# The $R^{-12}$ dispersion term from the adiabatic-connection logarithm: a wrong attempt, mended

The attempt in section 2 is **wrong**. It takes the $R^{-12}$ term of the random-phase approximation (RPA) for the whole $R^{-12}$ energy of a pair, and so loses hyperpolarisability terms of the same order.

## 1. Premises and model

- Atomic units, zero temperature, no retardation. Fragments A and B neither overlap nor exchange electrons. Each has a real Hamiltonian and a non-degenerate ground state.
- The coupling is $V=\iint\delta\rho_A(\mathbf r)\,v(\mathbf r,\mathbf r')\,\delta\rho_B(\mathbf r')\,d^3r\,d^3r'$, with $v=1/|\mathbf r-\mathbf r'|$ and $\delta\rho$ the deviation of a charge density from its mean in the isolated fragment. $E$ is the shift of the ground-state energy caused by $V$.
- $\chi_A(i\omega)$ and $\chi_B(i\omega)$ are the full linear density responses of the isolated fragments at imaginary frequency.
- For point dipoles a distance $R$ apart along the unit vector $\mathbf n$, $V=\boldsymbol\mu_A\cdot\mathsf T\boldsymbol\mu_B$ with $\mathsf T=(\mathsf 1-3\mathbf n\mathbf n^{\mathsf T})/R^3$. The model has no higher multipoles, and the coefficients in $E=-C_6/R^6-C_{12}/R^{12}-\dots$ refer to this coupling.

**Fragment.** An anisotropic oscillator stands for each N₂ molecule. It has three independent modes, one along the axis ($\parallel$) and two across it ($\perp$). A mode has states $|k\rangle$, a lowering operator with $b|k\rangle=\sqrt k\,|k-1\rangle$, and

$$\mu=\mu_0(b+b^\dagger),\qquad \varepsilon_0=0,\qquad \varepsilon_k=\Omega\,[k+\eta(k-1)]\quad(k\ge1).$$

The anharmonicity obeys $\eta>-1$, and $\eta=0$ is the harmonic oscillator. The dipole connects the ground state to level 1 and to no other, so for every $\eta$ the polarisability has a single pole:

$$\alpha(i\omega)=\frac{\alpha\,\Omega^2}{\Omega^2+\omega^2},\qquad \alpha=\frac{2\mu_0^2}{\Omega}.\tag{1}$$

All six parameters below are assumed. The numerical results are the model's, not those of real N₂.

| Mode | $\alpha$ (a.u.) | $\Omega$ (hartree) | $\eta$ |
|---|---|---|---|
| $\parallel$ | 15 | 0.6 | −0.6 |
| $\perp$ | 10 | 0.7 | −0.5 |

**Geometry.** The two axes are parallel, and $\mathbf n$ lies along or across them. Then $\mathsf T$ is diagonal, with elements $t_i=c_i/R^3$. In the order $(\parallel,\perp,\perp)$:

- collinear: $c=(-2,1,1)$;
- side by side: $c=(1,-2,1)$.

The problem splits into three pairs of like modes, each with $V=t\mu_A\mu_B$. Put $u=\alpha t$ and take $|u|<\min(1,1+\eta)$. Reversing $\mu_A$ changes the sign of $V$ and leaves the uncoupled Hamiltonian unchanged, so $E$ is even in $t$ and has no $R^{-9}$ term.

## 2. The attempt (wrong)

**Step 1.** Scale the inter-fragment coupling to $\lambda V$ and keep the interactions inside each fragment at full strength. The Hellmann–Feynman theorem gives $dE/d\lambda=\langle V\rangle_\lambda$. Take the means of the coupled quantities to stay zero; in the model they do, because reversing both dipoles is a symmetry. The fluctuation–dissipation theorem then gives $\langle V\rangle_\lambda$ through the cross response $\chi_{AB}^\lambda$, the response of A to a potential applied to B:

$$E=-\frac1\pi\int_0^1d\lambda\int_0^\infty d\omega\;\mathrm{Tr}\,[\chi_{AB}^\lambda(i\omega)\,v].\tag{2}$$

**Step 2.** Close the equations at RPA level. Each fragment responds with its isolated $\chi$ to the applied potential plus the potential induced by its partner:

$$\chi_{AB}^\lambda=\chi_A\,\lambda v\,\chi_{BB}^\lambda,\qquad \chi_{BB}^\lambda=\chi_B+\chi_B\,\lambda v\,\chi_{AB}^\lambda.\tag{3}$$

With $X=\chi_Av\chi_Bv$ the solution is $\chi_{AB}^\lambda v=\lambda X(1-\lambda^2X)^{-1}$.

**Step 3.** If the eigenvalues of $X$ lie below 1, the $\lambda$ integral of this expression is $-\tfrac12\ln(1-X)$. Hence

$$E_{\rm RPA}=\frac1{2\pi}\int_0^\infty d\omega\;\mathrm{Tr}\ln\,[1-\chi_Av\chi_Bv].\tag{4}$$

For point dipoles $X$ becomes $\boldsymbol\alpha_A\mathsf T\boldsymbol\alpha_B\mathsf T$, with polarisability tensors taken at $i\omega$. Expand the logarithm:

$$E_{\rm RPA}=-\frac1{2\pi}\int_0^\infty\mathrm{Tr}\,X\,d\omega-\frac1{4\pi}\int_0^\infty\mathrm{Tr}\,X^2\,d\omega-\dots\tag{5}$$

The first term is the Casimir–Polder energy, proportional to $R^{-6}$. The second is proportional to $R^{-12}$.

**Step 4.** For one pair of modes, (1) gives

$$1-X=\frac{[\omega^2+\Omega^2(1+u)]\,[\omega^2+\Omega^2(1-u)]}{(\omega^2+\Omega^2)^2}.$$

Use $\int_0^\infty\ln[(\omega^2+p^2)/(\omega^2+q^2)]\,d\omega=\pi(p-q)$ for $p,q>0$:

$$E_{\rm RPA}=\frac\Omega2\left(\sqrt{1+u}+\sqrt{1-u}-2\right)=-\frac{\Omega u^2}{8}-\frac{5\,\Omega u^4}{128}-\dots\tag{6}$$

Two harmonic modes have the potential energy $(\mu_A^2+\mu_B^2)/2\alpha+t\mu_A\mu_B$. Their normal coordinates $(\mu_A\pm\mu_B)/\sqrt2$ have frequencies $\Omega\sqrt{1\pm u}$, so (6) equals their zero-point shift at every order in $u$.

**Step 5.** "The $\chi$ are the full responses of the fragments, the logarithm contains every order of $v$, and it reproduces the coupled oscillators. Therefore $E=E_{\rm RPA}$." Summing (6) over the modes then gives

$$C_6=\frac18\sum_ic_i^2\alpha_i^2\Omega_i,\qquad C_{12}\overset{\text{wrong}}{=}\frac5{128}\sum_ic_i^4\alpha_i^4\Omega_i.\tag{7}$$

**Wrong answer:** $C_{12}$ = 1.953 × 10⁴ a.u. for the collinear pair and 5835 a.u. side by side.

## 3. The symptom

The anharmonicity $\eta$ is absent from (7). The claim must therefore survive $\eta\to\infty$, where each mode becomes a two-level system with the same $\alpha(i\omega)$.

In that limit $|00\rangle$ couples to $|11\rangle$ alone. The gap is $2\Omega$ and the matrix element is $g=t\mu_0^2=u\Omega/2$. The lower eigenvalue of the $2\times2$ matrix is

$$E=\Omega\left(1-\sqrt{1+u^2/4}\right)=-\frac{\Omega u^2}{8}+\frac{\Omega u^4}{128}-\dots\tag{8}$$

The $u^2$ term agrees with (6), but the $u^4$ term has the **opposite sign**. Two pairs with identical polarisabilities at all frequencies thus have different $R^{-12}$ energies. No formula built from $\alpha(i\omega)$ alone can give $C_{12}$ for both.

The failure also shows at the assumed parameters. Diagonalise each pair of modes in a product basis with five levels per mode, add the three ground-state energies, and form

$$Q(R)=-R^{12}\left(E+\frac{C_6}{R^6}\right),$$

which tends to $C_{12}$ at large $R$. For the collinear pair:

| $R$ (bohr) | $Q$ from the logarithm (a.u.) | $Q$ from diagonalisation (a.u.) |
|---|---|---|
| 8 | 1.957 × 10⁴ | 2.961 × 10⁴ |
| 12 | 1.953 × 10⁴ | 2.952 × 10⁴ |
| 16 | 1.953 × 10⁴ | 2.951 × 10⁴ |

A sixth level changes the first diagonalisation entry by less than one part in $10^5$. The columns level off at different values, with a ratio of 1.51 at the largest distance. A discrepancy starting at $R^{-18}$ would fade from $Q$ as $R^{-6}$, so this one belongs to $C_{12}$ itself.

## 4. The faulty line

The fault is "therefore $E=E_{\rm RPA}$" in step 5. It treats the closure (3) as an identity. Equations (4) to (6) are correct as statements about $E_{\rm RPA}$.

The function $\chi_A$ is the full *linear* response of the *isolated* fragment, and (3) keeps it fixed while the coupling grows. Define the static second hyperpolarisability $\gamma$ by the energy of one mode in a field $F$:

$$E(F)=-\tfrac12\alpha F^2-\tfrac1{24}\gamma F^4-\dots\tag{9}$$

The differential polarisability is then $\alpha+\gamma F^2/2+\dots$ The field of B at A, $-t\mu_B$, has zero mean but a mean square $t^2\mu_0^2\propto R^{-6}$. A change of order $R^{-6}$ in the response, inserted into an energy of order $R^{-6}$, contributes at $R^{-12}$.

The check in step 4 could not reveal this. A field displaces a harmonic oscillator rigidly and lowers its energy by $\alpha F^2/2$, so its $\gamma$ is zero.

## 5. The mended derivation

**Expansion without a closure.** Take one pair of modes. Let $H_0$ be the uncoupled Hamiltonian, $V(\tau)=e^{\tau H_0}Ve^{-\tau H_0}$, and $\mathcal T$ the ordering in imaginary time. With averages in the uncoupled ground state,

$$E=-\lim_{\beta\to\infty}\frac1\beta\ln\left\langle\mathcal T\exp\left[-\int_0^\beta V(\tau)\,d\tau\right]\right\rangle.$$

The logarithm generates the cumulants of $V$, and the averages factorise into an A part and a B part.

**Second order.** This needs the two-point function

$$G(\tau)=\langle\mathcal T\mu(\tau)\mu(0)\rangle=\mu_0^2e^{-\Omega|\tau|},$$

whose Fourier transform is $\alpha(i\omega)$. The result is $E^{(2)}=-t^2\int_0^\infty G_AG_B\,d\tau=-\Omega u^2/8$ for every $\eta$. The $C_6$ of (7) stands.

**Fourth order.** Order four times as $\tau_1>\tau_2>\tau_3>\tau_4$, with successive gaps $s_1,s_2,s_3$. Write $G_{jk}=G(\tau_j-\tau_k)$ and split the four-point function of a mode into three pairings and a remainder:

$$M=\langle\mu(\tau_1)\mu(\tau_2)\mu(\tau_3)\mu(\tau_4)\rangle=P_1+P_2+P_3+K,$$

$$P_1=G_{12}G_{34},\qquad P_2=G_{13}G_{24},\qquad P_3=G_{14}G_{23}.$$

Odd moments vanish, so the fourth cumulant of $V$ is $t^4\left(M_AM_B-\sum_pP_p^AP_p^B\right)$. With each gap integrated from 0 to $\infty$,

$$E^{(4)}=-t^4\int d^3s\left[\sum_{p\ne q}P_p^AP_q^B+K_A\sum_pP_p^B+K_B\sum_pP_p^A+K_AK_B\right].\tag{10}$$

Every term carries $t^4\propto R^{-12}$.

**The RPA part.** Each of the six products with $p\neq q$ is a closed ring $G_AG_BG_AG_B$. Integrated over unordered times, with the factor $1/4!$, the six are equal. Fourier transformation gives

$$-\frac{6\,t^4}{4!}\int_{-\infty}^\infty\frac{d\omega}{2\pi}\,\alpha_A^2(i\omega)\,\alpha_B^2(i\omega)=-\frac1{4\pi}\int_0^\infty X^2\,d\omega.$$

This is the second term of (5). At fourth order the RPA keeps the rings and drops every term containing $K$.

**Meaning of $K$.** Apply the same expansion to one mode with the perturbation $-F\mu$. Its fourth cumulant is $F^4K$, and comparison with (9) gives $\gamma=24\int K\,d^3s$. Thus $K$ is the second hyperpolarisability in imaginary time. The dropped terms are of the types $\gamma_A\alpha_B\alpha_B$, $\gamma_B\alpha_A\alpha_A$ and $\gamma_A\gamma_B$.

**Evaluation for the model.** Two sequences of levels contribute to $M$: $0,1,0,1,0$ and $0,1,2,1,0$. Put $y=e^{-2\Omega s_2}$ and $z=e^{-(2+\eta)\Omega s_2}$. Then

$$P_1=\mu_0^4e^{-\Omega(s_1+s_3)},\qquad P_2=P_3=P_1y,\qquad M=P_1(1+2z),$$

so that $K=2P_1(z-y)$. It vanishes for $\eta=0$, in agreement with step 4. Its integral gives

$$\gamma=-\frac{6\eta}{2+\eta}\,\frac{\alpha^2}{\Omega}.\tag{11}$$

In (10) the integrals over $s_1$ and $s_3$ each give $1/2\Omega$, and $t^4\mu_0^8=\Omega^4u^4/16$. Each contribution is therefore $-(\Omega^2u^4/64)\int_0^\infty f\,ds_2$, with $f$ as follows.

| Term | $f$ | Contribution in units of $\Omega u^4/128$ |
|---|---|---|
| rings (RPA) | $4y+2y^2$ | $-5$ |
| both $\gamma\alpha\alpha$ terms | $4(z-y)(1+2y)$ | $\dfrac{8\eta(3+\eta)}{(2+\eta)(4+\eta)}$ |
| $\gamma\gamma$ term | $4(z-y)^2$ | $-\dfrac{2\eta^2}{(2+\eta)(4+\eta)}$ |

The last two rows add to $6\eta/(2+\eta)$, which by (11) is $-\gamma\Omega/\alpha^2$. Hence

$$E^{(4)}=\frac{\Omega u^4}{128}\,\frac{\eta-10}{\eta+2}=-\frac{t^4}{128}\left(5\alpha^4\Omega+\gamma\alpha^2\Omega^2\right).\tag{12}$$

For identical fragments with the levels and geometries of section 1, the mended coefficient is

$$\boxed{C_{12}=\frac1{128}\sum_ic_i^4\left(5\alpha_i^4\Omega_i+\gamma_i\alpha_i^2\Omega_i^2\right)}\tag{13}$$

**Checks.**

- At $\eta=0$, (12) gives the $u^4$ term of (6). For $\eta\to\infty$ it gives that of (8). The sign changes at $\eta=10$.
- From $|11\rangle$ the coupling reaches $|20\rangle$ and $|02\rangle$ with element $\sqrt2\,g$, and $|22\rangle$ with element $2g$. Rayleigh–Schrödinger theory then gives the following, which equals (12):

$$E^{(4)}=\frac{g^4}{(2\Omega)^2}\left[\frac1{2\Omega}-\frac4{\varepsilon_2}-\frac4{2\varepsilon_2}\right].$$

- For the collinear pair (13) gives 2.951 × 10⁴ a.u., against 2.951 × 10⁴ a.u. from diagonalisation at 16 bohr.

## 6. Size of the error

By (12), the missing term of one pair of modes is $\gamma\Omega/5\alpha^2$ times the RPA term. This ratio does not depend on $R$, so a larger separation does not reduce the relative error of the $R^{-12}$ term.

How far does the RPA term stray from the true one as the anharmonicity changes? The plot shows $E^{(4)}$ of one pair of modes against $\eta$ at fixed $\alpha$, $\Omega$ and $t$, in units of $\Omega u^4/128$: the RPA stays at $-5$, and the mended result (12) meets it only at the harmonic point $\eta=0$. For $\eta<0$, as in the assumed modes, the true term is more attractive than the RPA one; for $\eta>0$ it is less so, turning repulsive at $\eta=10$ and rising towards the two-level value $+1$.

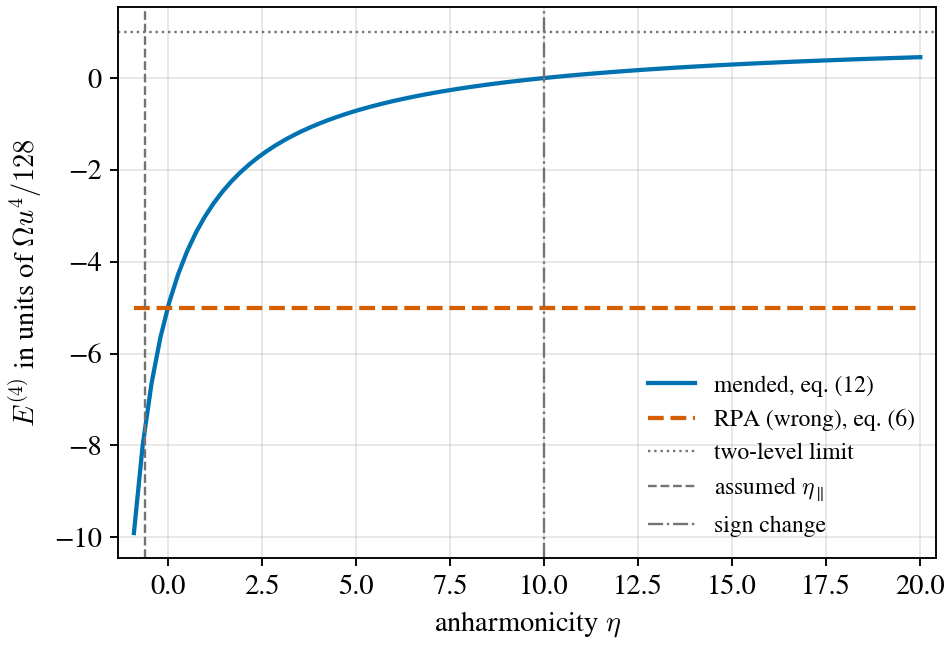

The assumed parameters give $\gamma_\parallel$ = 964 a.u. and $\gamma_\perp$ = 286 a.u. The ratios are 0.514 for the axial mode and 0.400 for a transverse mode. The energies in the table are for $R$ = 8 bohr (4.23 Å), where the largest $|u|$ is 0.0586.

| Quantity | Collinear | Side by side |
|---|---|---|
| $C_6$ (a.u.) | 85 | 60.6 |
| $C_{12}$ from (7), wrong (a.u.) | 1.953 × 10⁴ | 5835 |
| $C_{12}$ from (13), mended (a.u.) | 2.951 × 10⁴ | 8305 |
| share of $C_{12}$ missed (%) | 33.8 | 29.7 |
| $R^{-6}$ energy (meV) | −8.82 | −6.29 |
| $R^{-12}$ energy, wrong (meV) | −0.00773 | −0.00231 |
| $R^{-12}$ energy, mended (meV) | −0.0117 | −0.00329 |
| missing energy (meV) | −0.00395 | −9.78 × 10⁻⁴ |
| missing energy over $R^{-6}$ energy (%) | 0.0448 | 0.0155 |

With higher orders included, diagonalisation minus the logarithm gives −0.00398 meV for the collinear pair at this distance.

Both $\gamma$ are positive in the model, so the attempt underestimates the attraction. The missed share differs between the geometries because the weights $c_i^4$ favour different modes, and one common scale factor cannot repair (7). The attempt misses about a third of the collinear $C_{12}$. In either geometry that loss is less than a thousandth of the Casimir–Polder energy at 8 bohr, and this fraction falls as $R^{-6}$.